\section*{Disentangled unitary coupled cluster from Givens rotations}

I work with a finite number $n$ of orthonormal spin orbitals, fermion creation operators $a_p^\dagger$, and $N$ electrons, where $0<N<n$. The reference determinant is $\Phi_0=a_1^\dagger\cdots a_N^\dagger|\mathrm{vac}\rangle$. I call the indices $1,\dots,N$ occupied and the others virtual, whatever state is under discussion. An excitation $\mu$ of rank $r(\mu)=r\ge1$ consists of a set of holes $I_\mu=\{i_1<\dots<i_r\}$ among the occupied indices and a set of particles $A_\mu=\{b_1<\dots<b_r\}$ among the virtual ones. I define
\begin{equation}
\tau_\mu=a_{b_1}^\dagger\cdots a_{b_r}^\dagger a_{i_r}\cdots a_{i_1},\qquad
\kappa_\mu=\tau_\mu-\tau_\mu^\dagger,\qquad
\Phi_\mu=\tau_\mu\Phi_0 .
\end{equation}
The label $0$ has empty hole and particle sets. The reference and the $K=\binom{n}{N}-1$ excited determinants form an orthonormal basis. By a real state I mean $\Psi=c_0\Phi_0+\sum_\mu c_\mu\Phi_\mu$ with real coefficients and norm one.

A disentangled unitary coupled-cluster state is a product of factors $e^{\theta_\mu\kappa_\mu}$ acting on $\Phi_0$, with real angles in radians and each excitation used once. I call an order of the factors exact if every real state of the space considered is obtained for some choice of the angles.

\subsection*{Problem 1. One factor}

Find the action of $\kappa_\mu$ on the determinants and sum the series for $e^{\theta\kappa_\mu}$.

\paragraph{Solution.} The operator $\tau_\mu$ gives a nonzero result on $\Phi_\nu$ precisely when the orbitals $I_\mu$ are filled and the orbitals $A_\mu$ are empty, that is, when $I_\mu\cap I_\nu=\emptyset$ and $A_\mu\cap A_\nu=\emptyset$. Then $\tau_\mu\Phi_\nu=\eta\,\Phi_{\nu+\mu}$, where $\nu+\mu$ has holes $I_\nu\cup I_\mu$ and particles $A_\nu\cup A_\mu$, and $\eta=\pm1$ comes from reordering the fermion operators.

The adjoint $\tau_\mu^\dagger$ gives a nonzero result on $\Phi_\lambda$ precisely when $I_\mu\subseteq I_\lambda$ and $A_\mu\subseteq A_\lambda$, that is, when $\lambda=\nu+\mu$ for some $\nu$. Its matrix is the transpose of that of $\tau_\mu$, so $\tau_\mu^\dagger\Phi_{\nu+\mu}=\eta\,\Phi_\nu$ with the same sign. No determinant meets both conditions, because $I_\mu$ is not empty.

The basis therefore splits into disjoint pairs of partners $(\nu,\nu+\mu)$, with
\begin{equation}
\kappa_\mu\Phi_\nu=\eta\,\Phi_{\nu+\mu},\qquad
\kappa_\mu\Phi_{\nu+\mu}=-\eta\,\Phi_\nu ,
\end{equation}
and the remaining determinants, which $\kappa_\mu$ annihilates and which I call spectators. On each pair $\kappa_\mu^2=-1$, so $\kappa_\mu^3=-\kappa_\mu$ on the whole space. Collecting the odd and even powers in the exponential series gives
\begin{equation}\label{eq:exp}
e^{\theta\kappa_\mu}=1+\sin\theta\,\kappa_\mu+(1-\cos\theta)\,\kappa_\mu^2 .
\end{equation}
This operator rotates the plane of each pair by $\eta\theta$ and leaves the spectators fixed. It is real and orthogonal, so it maps real states to real states.

\subsection*{Problem 2. One elimination step}

Choose $\theta$ so that $e^{-\theta\kappa_\mu}\Psi$ has no component along $\Phi_\mu$. What happens to other coefficients that were already zero?

\paragraph{Solution.} By \eqref{eq:exp}, the coefficients of each pair become
\begin{equation}\label{eq:rot}
\begin{aligned}
c_\nu'&=c_\nu\cos\theta+\eta\,c_{\nu+\mu}\sin\theta,\\
c_{\nu+\mu}'&=c_{\nu+\mu}\cos\theta-\eta\,c_\nu\sin\theta .
\end{aligned}
\end{equation}
The partner of $\Phi_\mu$ is the reference, and this pair has $\eta=+1$ by the definition of $\Phi_\mu$. With $\rho=(c_0^2+c_\mu^2)^{1/2}$, I define $\theta=\operatorname{ang}(c_0,c_\mu)$ as the angle in $(-\pi,\pi]$ that satisfies
\begin{equation}\label{eq:angle}
\cos\theta=\frac{c_0}{\rho},\qquad \sin\theta=\frac{c_\mu}{\rho},
\end{equation}
and I set $\operatorname{ang}(0,0)=0$. In every case, including $c_0=0$, this Givens rotation gives $c_\mu'=0$ and $c_0'=\rho\ge0$.

The same angle acts on all the other pairs. A zero coefficient stays zero if its determinant is a spectator or if its partner's coefficient is also zero. Otherwise it becomes $\pm\sin\theta$ times the partner's coefficient. For instance, suppose I have removed the single excitation $i\to b$ and next remove $i'\to b'$, with $i'\ne i$ and $b'\ne b$. The second rotation pairs $i\to b$ with the double excitation $ii'\to bb'$, whose coefficient can refill the first zero. Sorting the excitations by rank alone thus fails to protect the zeros.

\subsection*{Problem 3. An order that protects the zeros}

Let $m(\mu)=\min I_\mu$ be the lowest hole of $\mu$. List the excitations by rising $m$, and at equal $m$ by rising rank, breaking the remaining ties in any fixed way. Show that if $\lambda$ precedes $\mu$, then under $\kappa_\mu$ the determinant $\Phi_\lambda$ is either a spectator or has a partner that also precedes $\mu$.

\paragraph{Solution.} The list runs through the occupied indices one at a time. For three electrons, one such sequence of hole sets is
\begin{equation}
\{1\},\ \{1,2\},\ \{1,3\},\ \{1,2,3\},\ \{2\},\ \{2,3\},\ \{3\},
\end{equation}
each taken with all its particle sets. For general $N$ there are two ways in which $\lambda$ can precede $\mu$.

First, let $m(\lambda)<m(\mu)$. Every hole of $\mu$ is larger than $m(\lambda)$. Adding the holes of $\mu$ to $I_\lambda$, or removing them from it, therefore leaves the lowest hole $m(\lambda)$ in place. If $\Phi_\lambda$ has a partner, that partner is an excited determinant with the same lowest hole, and it precedes $\mu$ whatever its rank.

Second, let $m(\lambda)=m(\mu)$, with $r(\lambda)\le r(\mu)$ and $\lambda\ne\mu$. The two excitations share a hole, so $\tau_\mu\Phi_\lambda=0$. A nonzero $\tau_\mu^\dagger\Phi_\lambda$ would require $I_\mu\subseteq I_\lambda$ and $A_\mu\subseteq A_\lambda$. Since $r(\lambda)\le r(\mu)$, these inclusions would force $\lambda=\mu$, which is excluded. Hence $\Phi_\lambda$ is a spectator, and the claim holds in both cases.

\subsection*{Problem 4. Exactness}

Let $\mu_1,\dots,\mu_K$ be the list of Problem 3. Show that every real state is a disentangled product with one factor for each $\mu_k$, and find the order of the factors.

\paragraph{Solution.} Starting from $\Psi^{(0)}=\Psi$, I sweep once through the list:
\begin{equation}\label{eq:sweep}
\Psi^{(k)}=e^{-\theta_k\kappa_{\mu_k}}\Psi^{(k-1)},\qquad
\theta_k=\operatorname{ang}\bigl(c_0^{(k-1)},c_{\mu_k}^{(k-1)}\bigr).
\end{equation}
Here $c^{(k)}$ denotes the coefficients of $\Psi^{(k)}$, so each angle is computed from the state left by the previous step.

I claim that the coefficients of $\mu_1,\dots,\mu_k$ vanish in $\Psi^{(k)}$. For $k=0$ there is nothing to prove. Suppose the claim holds for $k-1$. By Problem 3, each of $\mu_1,\dots,\mu_{k-1}$ is either a spectator of step $k$ or is paired with another member of that set. By \eqref{eq:rot}, all these coefficients remain zero. The choice \eqref{eq:angle} removes $\mu_k$ as well, which completes the induction.

After $K$ steps the state is a multiple of $\Phi_0$. Its norm is one, and the last step leaves $c_0\ge0$, so $\Psi^{(K)}=\Phi_0$. Inverting the rotations gives
\begin{equation}\label{eq:main}
\Psi=e^{\theta_1\kappa_{\mu_1}}\,e^{\theta_2\kappa_{\mu_2}}\cdots e^{\theta_K\kappa_{\mu_K}}\,\Phi_0 .
\end{equation}
The factors act on the reference in the reverse of the elimination order: the excitation eliminated last acts first. This order is exact, including the overall sign of $\Psi$. The premises were a finite orthonormal basis, real coefficients and norm one. No Hamiltonian entered, and the overlap of $\Psi$ with the reference may be zero.

\subsection*{Problem 5. Symmetry and energy}

Suppose each spin orbital has a definite spin projection and a definite parity $\pm1$. Show that the excitations conserving both suffice for states with the total $S_z$ and parity of the reference. What is the lowest energy that the product can reach?

\paragraph{Solution.} I call the span of the determinants with these two quantum numbers the sector, and I take it to contain at least one excited determinant. If $\Phi_\mu$ lies in the sector, $\tau_\mu$ changes neither quantum number. Under $\kappa_\mu$, the partner of a sector determinant then lies in the sector too. Problems 3 and 4 carry over to the list with all other excitations struck out.

Let $H$ conserve both quantum numbers and have a real symmetric matrix in the determinant basis. Its lowest eigenvector in the sector can be chosen real, so it has the form \eqref{eq:main}. By the Rayleigh--Ritz principle no choice of angles gives a lower energy. The global minimum of $\langle\Psi|H|\Psi\rangle$ over the angles therefore equals the lowest eigenvalue in the sector, which is its full configuration-interaction energy.

\subsection*{Problem 6. The three-site Hubbard chain}

Find the two-electron ground state of the open chain
\begin{equation}
H=-t\sum_{j=1}^{2}\sum_{\sigma}\bigl(d_{j\sigma}^\dagger d_{j+1,\sigma}+d_{j+1,\sigma}^\dagger d_{j\sigma}\bigr)
+U\sum_{j=1}^{3}n_{j\uparrow}n_{j\downarrow},
\end{equation}
where $d_{j\sigma}^\dagger$ creates an electron of spin $\sigma$ on site $j$, $n_{j\sigma}=d_{j\sigma}^\dagger d_{j\sigma}$, and $t,U>0$. Express it in the orbitals of the hopping term.

\paragraph{Solution.} The Hamiltonian commutes with the total spin, and every two-electron multiplet has a member with $S_z=0$. I therefore write $\Psi=\sum_{jk}\psi_{jk}\,d_{j\uparrow}^\dagger d_{k\downarrow}^\dagger|\mathrm{vac}\rangle$. With amplitudes outside the chain set to zero, the eigenvalue equation reads
\begin{equation}\label{eq:site}
(E-U\delta_{jk})\,\psi_{jk}=-t\,(\psi_{j-1,k}+\psi_{j+1,k}+\psi_{j,k-1}+\psi_{j,k+1}).
\end{equation}
The off-diagonal elements of $H$ are $-t$ or zero, and hopping connects all nine configurations. By the Perron--Frobenius theorem, the lowest state is nondegenerate and its amplitudes can be taken positive. It is then unchanged by the exchange $j\leftrightarrow k$ and by the reflection $(j,k)\to(4-j,4-k)$, both of which commute with $H$.

I put $x=\psi_{12}=\psi_{21}=\psi_{23}=\psi_{32}$, $g=t/(U-E)$ and $h=-t/E$. Equation \eqref{eq:site} and the normalization give
\begin{equation}\label{eq:amp}
\begin{gathered}
\psi_{11}=\psi_{33}=2gx,\qquad \psi_{22}=4gx,\qquad \psi_{13}=\psi_{31}=2hx,\\
x=(4+24g^2+8h^2)^{-1/2}.
\end{gathered}
\end{equation}
The remaining equation, for $\psi_{12}$, is $E=-t(6g+2h)$, or
\begin{equation}\label{eq:cubic}
E^3-UE^2-8t^2E+2t^2U=0 .
\end{equation}
Positivity of $\psi_{13}$ requires $E<0$. As $E$ rises from $-\infty$ to $0$, the function $-t(6g+2h)$ falls from $0$ to $-\infty$. There is thus a single negative root, the ground-state energy.

The orbitals of the hopping term, listed by their site amplitudes, are
\begin{equation}
\varphi_1=\tfrac12(1,\sqrt2,1),\qquad
\varphi_2=\tfrac1{\sqrt2}(1,0,-1),\qquad
\varphi_3=\tfrac12(1,-\sqrt2,1).
\end{equation}
Their energies are $-\sqrt2\,t$, $0$ and $\sqrt2\,t$, and their reflection parities are $+$, $-$ and $+$. I write $a_{p\sigma}^\dagger=\sum_j\varphi_p(j)\,d_{j\sigma}^\dagger$ and $|pq\rangle=a_{p\uparrow}^\dagger a_{q\downarrow}^\dagger|\mathrm{vac}\rangle$. The even sector with $S_z=0$ is spanned by $|11\rangle$, $|31\rangle$, $|22\rangle$, $|33\rangle$ and $|13\rangle$. The coefficients $C_{pq}=\sum_{jk}\varphi_p(j)\varphi_q(k)\psi_{jk}$ of the ground state are
\begin{equation}\label{eq:coef}
\begin{aligned}
C_{11}&=x\,(3g+h+\sqrt2), & C_{33}&=x\,(3g+h-\sqrt2),\\
C_{31}&=C_{13}=x\,(h-g), & C_{22}&=2x\,(g-h).
\end{aligned}
\end{equation}

\subsection*{Problem 7. The product for the chain}

With $\Phi_0=|11\rangle$, write out \eqref{eq:main} for this sector and find the angles for an arbitrary real state in it.

\paragraph{Solution.} I give $1\!\uparrow$ the occupied index 1 and $1\!\downarrow$ the occupied index 2, and I label each excitation by the determinant it creates:
\begin{equation}
\tau_{31}=a_{3\uparrow}^\dagger a_{1\uparrow},\qquad
\tau_{13}=a_{3\downarrow}^\dagger a_{1\downarrow},\qquad
\tau_{pp}=a_{p\uparrow}^\dagger a_{p\downarrow}^\dagger a_{1\downarrow}a_{1\uparrow}\quad(p=2,3).
\end{equation}
The generator $\kappa_{31}$ has the pairs $(11,31)$ and $(13,33)$, and $\kappa_{13}$ has the pairs $(11,13)$ and $(31,33)$. Each double excitation has the single pair $(11,pp)$. All the signs $\eta$ are $+1$.

The excitations with lowest hole 1 are the single $31$ and the doubles $22$ and $33$. The single $13$ has lowest hole 2 and comes last. Hence
\begin{equation}\label{eq:chain}
\Psi=e^{\theta_1\kappa_{31}}\,e^{\theta_2\kappa_{22}}\,e^{\theta_3\kappa_{33}}\,e^{\theta_4\kappa_{13}}\,|11\rangle .
\end{equation}
Applying the factors from right to left, I obtain
\begin{equation}\label{eq:forward}
\begin{aligned}
C_{11}&=\cos\theta_1\cos\theta_2\cos\theta_3\cos\theta_4,\\
C_{31}&=\sin\theta_1\cos\theta_2\cos\theta_3\cos\theta_4,\\
C_{22}&=\sin\theta_2\cos\theta_3\cos\theta_4,\\
C_{33}&=\cos\theta_1\sin\theta_3\cos\theta_4+\sin\theta_1\sin\theta_4,\\
C_{13}&=\cos\theta_1\sin\theta_4-\sin\theta_1\sin\theta_3\cos\theta_4 .
\end{aligned}
\end{equation}
The sweep \eqref{eq:sweep} inverts these relations. Its first step removes $C_{31}$ and also turns the coefficients of $|13\rangle$ and $|33\rangle$ into
\begin{equation}
D_{13}=C_{13}\cos\theta_1+C_{33}\sin\theta_1,\qquad
D_{33}=C_{33}\cos\theta_1-C_{13}\sin\theta_1 .
\end{equation}
With $\rho_k$ the reference coefficient after step $k$, the angles are
\begin{equation}\label{eq:inverse}
\begin{aligned}
\theta_1&=\operatorname{ang}(C_{11},C_{31}), & \rho_1^2&=C_{11}^2+C_{31}^2,\\
\theta_2&=\operatorname{ang}(\rho_1,C_{22}), & \rho_2^2&=\rho_1^2+C_{22}^2,\\
\theta_3&=\operatorname{ang}(\rho_2,D_{33}), & \rho_3^2&=\rho_2^2+D_{33}^2,\\
\theta_4&=\operatorname{ang}(\rho_3,D_{13}), & \rho_4^2&=\rho_3^2+D_{13}^2=1 .
\end{aligned}
\end{equation}
The last step also rotates the pair $(31,33)$, whose coefficients are both zero by then. This is the first case of Problem 3.

\subsection*{Problem 8. Other orders}

Represent $\Psi_T=(|31\rangle-|13\rangle)/\sqrt2$ by \eqref{eq:chain}. Then decide whether the product remains exact with both doubles on the left, and with both singles on the left.

\paragraph{Solution.} The site amplitudes of $\Psi_T$ are antisymmetric, so it is a triplet without double occupancy. It is an eigenstate of $H$ with energy $-\sqrt2\,t+\sqrt2\,t=0$ for every $U$, and it is orthogonal to the reference. Equation \eqref{eq:inverse} gives $\theta_1=\pi/2$, then $D_{13}=0$ and $D_{33}=1/\sqrt2$, and finally $\theta_2=0$, $\theta_3=\pi/4$ and $\theta_4=0$.

Now I keep each angle attached to its generator and put both doubles on the left. The singles act first and produce $C_{31}=\sin\theta_1\cos\theta_4$ and $C_{13}=\cos\theta_1\sin\theta_4$. These two determinants are spectators of both doubles, so
\begin{equation}
\langle\Psi_T|\,e^{\theta_2\kappa_{22}}e^{\theta_3\kappa_{33}}e^{\theta_1\kappa_{31}}e^{\theta_4\kappa_{13}}\,|11\rangle
=\frac{\sin(\theta_1-\theta_4)}{\sqrt2}.
\end{equation}
The squared overlap cannot exceed $1/2$. This order misses an eigenstate of the chain, although it has the same four generators.

With both singles on the left, the state $e^{\theta_1\kappa_{31}}e^{\theta_4\kappa_{13}}e^{\theta_2\kappa_{22}}e^{\theta_3\kappa_{33}}|11\rangle$ has $C_{22}=\sin\theta_2\cos\theta_3$ and
\begin{equation}
\begin{gathered}
\begin{pmatrix}C_{11}&C_{13}\\ C_{31}&C_{33}\end{pmatrix}
=R(\theta_1)\begin{pmatrix}\cos\theta_2\cos\theta_3&0\\0&\sin\theta_3\end{pmatrix}R(\theta_4)^{\mathsf T},\\
R(\theta)=\begin{pmatrix}\cos\theta&-\sin\theta\\ \sin\theta&\cos\theta\end{pmatrix}.
\end{gathered}
\end{equation}
By the singular value decomposition, every real $2\times2$ matrix is a diagonal matrix between two rotations, if the diagonal entries may have either sign. For a normalized state, those two entries and $C_{22}$ form a unit vector, for which $\theta_2$ and $\theta_3$ are spherical coordinates. This order is therefore exact too. The ordering rule of Problem 3 is sufficient but not necessary, and an arbitrary order can fail.

\subsection*{Problem 9. The ground state in numbers}

For a model chain with the assumed ratio $U/t=4$, carry out the sweep on the ground state, compare it with a sweep by rank alone, and recover the energy from the angles.

\paragraph{Solution.} The negative root of \eqref{eq:cubic} is $E/t=-2.0000$, which gives $g=0.1667$, $h=0.5000$ and, by \eqref{eq:amp}, $x=0.3873$. Equation \eqref{eq:coef} supplies the first row of the table below, and \eqref{eq:inverse} supplies the others. The reference coefficient is positive throughout, so each angle equals $\arctan(c_\mu/c_0)$.

\begin{center}
\begin{tabular}{ccrrrrrr}
Step $k$ & Removed & $\theta_k$ & $|11\rangle$ & $|31\rangle$ & $|22\rangle$ & $|33\rangle$ & $|13\rangle$\\
\hline
0 & & & $0.9350$ & $0.1291$ & $-0.2582$ & $-0.1604$ & $0.1291$\\
1 & $31$ & $0.1372$ & $0.9439$ & $0$ & $-0.2582$ & $-0.1766$ & $0.1059$\\
2 & $22$ & $-0.2670$ & $0.9786$ & $0$ & $0$ & $-0.1766$ & $0.1059$\\
3 & $33$ & $-0.1785$ & $0.9944$ & $0$ & $0$ & $0$ & $0.1059$\\
4 & $13$ & $0.1061$ & $1$ & $0$ & $0$ & $0$ & $0$
\end{tabular}
\end{center}

Although $C_{31}=C_{13}$, the angle $\theta_4$ is smaller than $\theta_1$, because the two are computed from different intermediate states.

The ratio $U/t$ alone fixes the four ground-state angles, and I plot them against it, marking the tabulated case $U/t=4$. At weak interaction all four are small, because the ground state is close to the reference, and $\theta_1$ and $\theta_4$ nearly coincide. As the interaction grows, these two separate and all four angles level off, with $\theta_2$ the largest in magnitude.

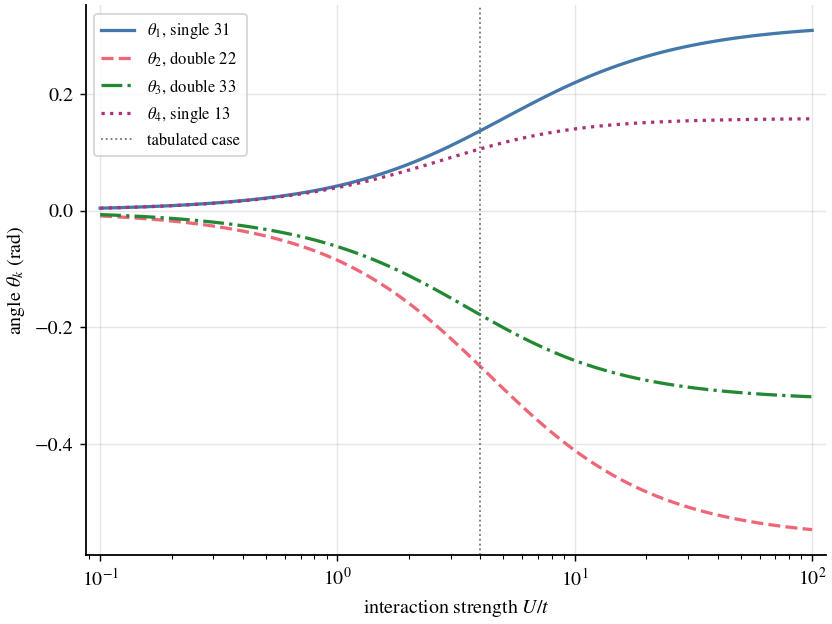

A sweep by rank alone would remove $13$ directly after step 1, with the angle $\theta'=\operatorname{ang}(\rho_1,D_{13})=0.1118$. By \eqref{eq:rot}, the coefficient of $|31\rangle$ would return as $D_{33}\sin\theta'=-0.0197$, and the two doubles would leave it there. The order with both singles on the left is exact by Problem 8, but this single sweep does not find its angles.

For the energy I add the orbital energies and the interaction $U\sum_j\psi_{jj}^2$. Transforming the $C_{pq}$ back to the sites gives, for any real state of the sector,
\begin{equation}\label{eq:energy}
\begin{aligned}
\langle H\rangle={}&2\sqrt2\,t\,(C_{33}^2-C_{11}^2)
+\frac U8\,(C_{11}+C_{31}+C_{13}+C_{33}+2C_{22})^2\\
&+\frac U4\,(C_{11}-C_{31}-C_{13}+C_{33})^2 .
\end{aligned}
\end{equation}
With all angles zero this is the reference energy $-2\sqrt2\,t+3U/8$, or $\langle H\rangle/t=-1.3284$. Inserting the four tabulated angles into \eqref{eq:forward} reproduces the first row of the table, and \eqref{eq:energy} then gives $\langle H\rangle/t=-2.0000$, the negative root of \eqref{eq:cubic}. The four-factor product \eqref{eq:chain} with these angles is the ground state of the chain.